# Maximum channelled range for velocity-proportional stopping: margin comments

> **Statement.** An ion of initial kinetic energy $E_0$ moves along the axis of a channel. Its sole energy loss is electronic, with stopping power $S(E)=k\sqrt{E}$ and constant $k>0$. Then its range is
> $$R=\frac{2\sqrt{E_0}}{k},$$
> and its energy after a path $z$ is
> $$E(z)=E_0\left(1-\frac{z}{R}\right)^2,\qquad 0\le z\le R .$$

**Conventions.** $S=-\mathrm dE/\mathrm dz$ is positive. $E=Mv^2/2$ is the non-relativistic kinetic energy, $p=Mv$ the momentum, and $z$ the path length from the entrance. The ion has no transverse motion, and the potential on the axis is constant.

**Numbers used throughout.** A phosphorus ion of mass 30.974 amu enters at 300 keV. The channel is a model of the kind found along a $\langle110\rangle$ axis of silicon. Its stopping power at the initial energy is assumed to be $S_0=S(E_0)=$ 250 eV/nm. This fixes $k=S_0/\sqrt{E_0}=$ 0.456 eV$^{1/2}$/nm and $R=$ 2400 nm. All lengths and times below belong to this model.

---

### 1. At "$S=k\sqrt E$": this is linear friction

Insert $\sqrt E=v\sqrt{M/2}$:
$$S=\gamma v,\qquad \gamma=k\sqrt{M/2}.$$
The stopping power is the magnitude of the retarding force, so $M\,\mathrm dv/\mathrm dt=-\gamma v$. With $\mathrm dv/\mathrm dt=v\,\mathrm dv/\mathrm dz$, a factor $v$ cancels while the ion moves:
$$\frac{\mathrm dp}{\mathrm dz}=-\gamma .$$
Each unit of path removes the same momentum, whatever the speed. A faster ion feels a larger force, but for a shorter time. Hence
$$p(z)=p_0-\gamma z,\qquad R=\frac{p_0}{\gamma}=\frac{\sqrt{2ME_0}}{k\sqrt{M/2}}=\frac{2\sqrt{E_0}}{k}.$$
Squaring $p/p_0=1-z/R$ gives the energy law.

The energy integral gives the same range:
$$R=\int_0^{E_0}\frac{\mathrm dE}{k\sqrt E}=\frac{2\sqrt{E_0}}{k}.$$
The integrand diverges at $E=0$, but the integral converges.

### 2. A model with four friction sites

Divide the channel into cells of length $d$. In each cell the ion first flies freely, then crosses a friction slab of width $w<d$ that ends at the cell boundary. Inside the slab the force is $-\Gamma v$, with
$$\Gamma=\gamma\,\frac dw ,$$
so that the friction coefficient averaged over a cell is $\gamma$. By comment 1, an ion that crosses the slab loses the momentum
$$g=\Gamma w=\gamma d .$$
The width $w$ has dropped out.

Take an assumed cell length $d=$ 600 nm. Then
$$\frac{g}{p_0}=\frac{\gamma d}{p_0}=\frac{S_0d}{2E_0}=\frac14 ,$$
and four sites use up the whole momentum. At the end of cell $n$,
$$p_n=p_0\left(1-\frac n4\right),\qquad E_n=E_0\left(1-\frac n4\right)^2 .$$

In the table, the site energy comes from $(p_0-ng)^2/2M$ and the general energy from $E_0(1-z/R)^2$ at $z=nd$.

| $n$ | $z$ (nm) | $p_n/p_0$ | site energy (keV) | general energy (keV) | lost in cell $n$ (keV) |
|---|---|---|---|---|---|
| 0 | 0 | 1 | 300.00 | 300.00 | – |
| 1 | 600 | 3/4 | 168.75 | 168.75 | 131.25 |
| 2 | 1200 | 1/2 | 75.00 | 75.00 | 93.75 |
| 3 | 1800 | 1/4 | 18.75 | 18.75 | 56.25 |
| 4 | 2400 | 0 | 0 | 0 | 18.75 |

The two energy columns agree because $g/p_0=\gamma d/p_0=d/R$. The losses stand in the ratio $7:5:3:1$, since
$$E_{n-1}-E_n=\frac{E_0}{16}\left[(5-n)^2-(4-n)^2\right]=\frac{E_0}{16}(9-2n).$$
Their sum is $16E_0/16=E_0$.

### 3. What the site model shares with the general statement

The agreement holds at the cell ends. Within a cell, the free flight comes first, so the ion in the site model has more momentum than the ion under uniform friction. The difference grows to $\gamma(d-w)$ at the front of the slab and then falls linearly to zero. Relative to $p_0$, it never exceeds
$$\frac{\gamma(d-w)}{p_0}=\frac14\left(1-\frac wd\right).$$
With $N$ cells in the same range $R$, the factor $1/4$ becomes $1/N$. The energy curve therefore approaches the parabola as $N$ grows, while the range equals $R$ for each $N$.

The kinetic energy $E$ is plotted against the path length in units of the cell length, $z/d$, for uniform friction and for four sites with slabs of width $w=d/2$, with $E_0=$ 300 keV, $S_0=$ 250 eV/nm and $d=$ 600 nm held fixed. The site curve is flat during each free flight and falls inside each slab. It lies above the parabola within the cells and meets it at every cell end.

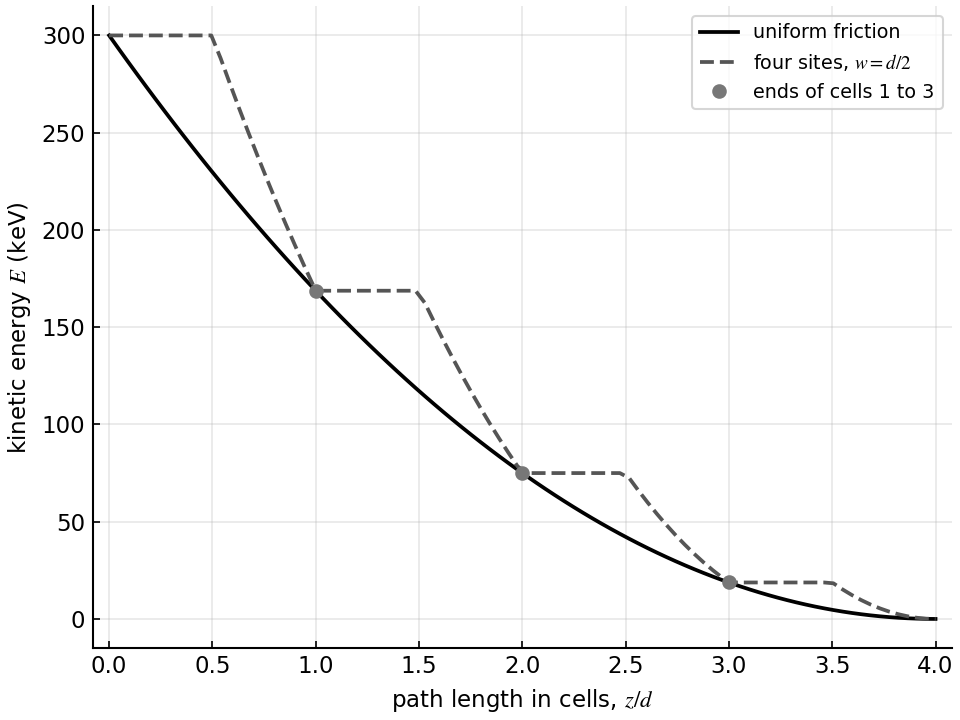

The same argument covers a friction coefficient $\gamma(z)$ that varies periodically along the channel. Then $p(z)=p_0-\int_0^z\gamma(z')\,\mathrm dz'$, and the parabola holds at the ends of whole periods with the period average in place of $\gamma$.

### 4. At "the range scales as the square root of energy"

Send ions of momentum $ng$ into the front of the same chain, with $n=1,2,3,4$. Each stops at the end of cell $n$:
$$E_0^{(n)}=\frac{n^2g^2}{2M},\qquad R^{(n)}=nd .$$
The range is proportional to the square root of the initial energy. The site energies of the table, read from the bottom up, are these initial energies. An ion of 75 keV, a quarter of the original energy, has a range of 1200 nm, half of the original range.

Eliminating $k$ gives another form of the range,
$$R=\frac{2E_0}{S(E_0)} .$$
This looks linear in $E_0$, but $S(E_0)$ itself grows as $\sqrt{E_0}$. Holding the denominator at its old value when the energy changes would give the wrong scaling.

### 5. Where the factor 2 comes from

Along the path, the stopping power is
$$S(z)=k\sqrt{E(z)}=S_0\left(1-\frac zR\right).$$
It falls linearly from $S_0$ to zero, so its path average is $S_0/2$. The range is the initial energy divided by this average, hence $2E_0/S_0$. Dividing by the initial stopping power instead gives 1200 nm, half the range.

The loss is concentrated near the entrance. At $z=R/2$ the energy is $E_0/4$, so the first half of the path has taken three quarters of the energy.

### 6. At "stops at $R$": the end is a limit in time

The equation of motion gives
$$v(t)=v_0e^{-t/\tau},\qquad z(t)=R\left(1-e^{-t/\tau}\right),\qquad \tau=\frac M\gamma=\frac R{v_0}.$$
Here $v_0=$ 1370 km/s and $\tau=$ 1.76 ps. The velocity is positive at each finite time, and $z\to R$ as $t\to\infty$. The range is thus the limit of the path.

A stopping criterion at a cut-off energy $E_c>0$ makes the time finite. The path and time down to $E_c$ are
$$z_c=R\left(1-\sqrt{\frac{E_c}{E_0}}\right),\qquad t_c=\frac\tau2\ln\frac{E_0}{E_c}.$$
For an assumed cut-off of 30 eV, the ion is 24 nm short of $R$ after 8.08 ps.

The limit also explains the bound $z\le R$ in the energy law. Beyond $R$ the parabola would rise again, which contradicts $\mathrm dE/\mathrm dz=-k\sqrt E\le0$. The continuation allowed by this equation is $E=0$.

### 7. At "maximum": why other losses shorten the path

Let $\gamma$ be the smallest friction coefficient open to the ion, and let a further loss $s\ge0$ per unit path act. Suppose that all changes of kinetic energy are losses. Then, along a path that may now be bent,
$$\frac{\mathrm dp}{\mathrm dz}=-\gamma_{\rm local}-\frac sv\le-\gamma .$$
So $p(z)\le p_0-\gamma z$, and the path cannot exceed $p_0/\gamma=R$. An ion that leaves the channel for regions of higher friction obeys the same bound.

### 8. At "negligible nuclear loss": negligible for the range

A constant additional loss $s$ shows what the condition means. It stands for nuclear loss in this model, and its ratio to the initial electronic loss is $\eta=s/S_0$. The equation of motion becomes
$$M\frac{\mathrm dv}{\mathrm dt}=-\gamma v-s=-\gamma\,(v+\eta v_0),$$
because $S_0=\gamma v_0$. The ion now comes to rest at the finite time
$$t_s=\tau\ln\left(1+\frac1\eta\right).$$
Integrating the force over time gives the momentum balance $p_0=\gamma R_s+s\,t_s$, where $R_s$ is the new range. Therefore
$$R_s=R\left[1-\eta\ln\left(1+\frac1\eta\right)\right].$$

For small $\eta$, the logarithm makes the relative loss of range larger than $\eta$ itself. With an assumed $s=$ 10 eV/nm, $\eta$ is 4 %, while the range falls by 13.0 % to 2087 nm.

The additional loss exceeds the electronic loss once $E<\eta^2E_0$, here below 480 eV. For $s>0$ there is such an interval near rest, so the condition cannot mean that $s$ is small compared with $S(E)$ at each energy. It means that $\eta\ln(1+1/\eta)$ is small compared with 1. This quantity tends to zero with $\eta$, and $R_s$ then tends to $R$.

### 9. From path to depth

The range $R$ is measured along the channel. If the axis makes an angle $\theta$ with the inward surface normal, the depth is $R\cos\theta$. For a cubic crystal with a $(001)$ surface and an ion moving along the inclined axis $[011]$, with $[001]$ taken as the inward normal,
$$\cos\theta=\frac{(0,0,1)\cdot(0,1,1)}{\sqrt2}=\frac1{\sqrt2}.$$
The model range of 2400 nm then ends at a depth of 1697 nm. The angle is the same for each initial energy, so the depth keeps the square-root scaling.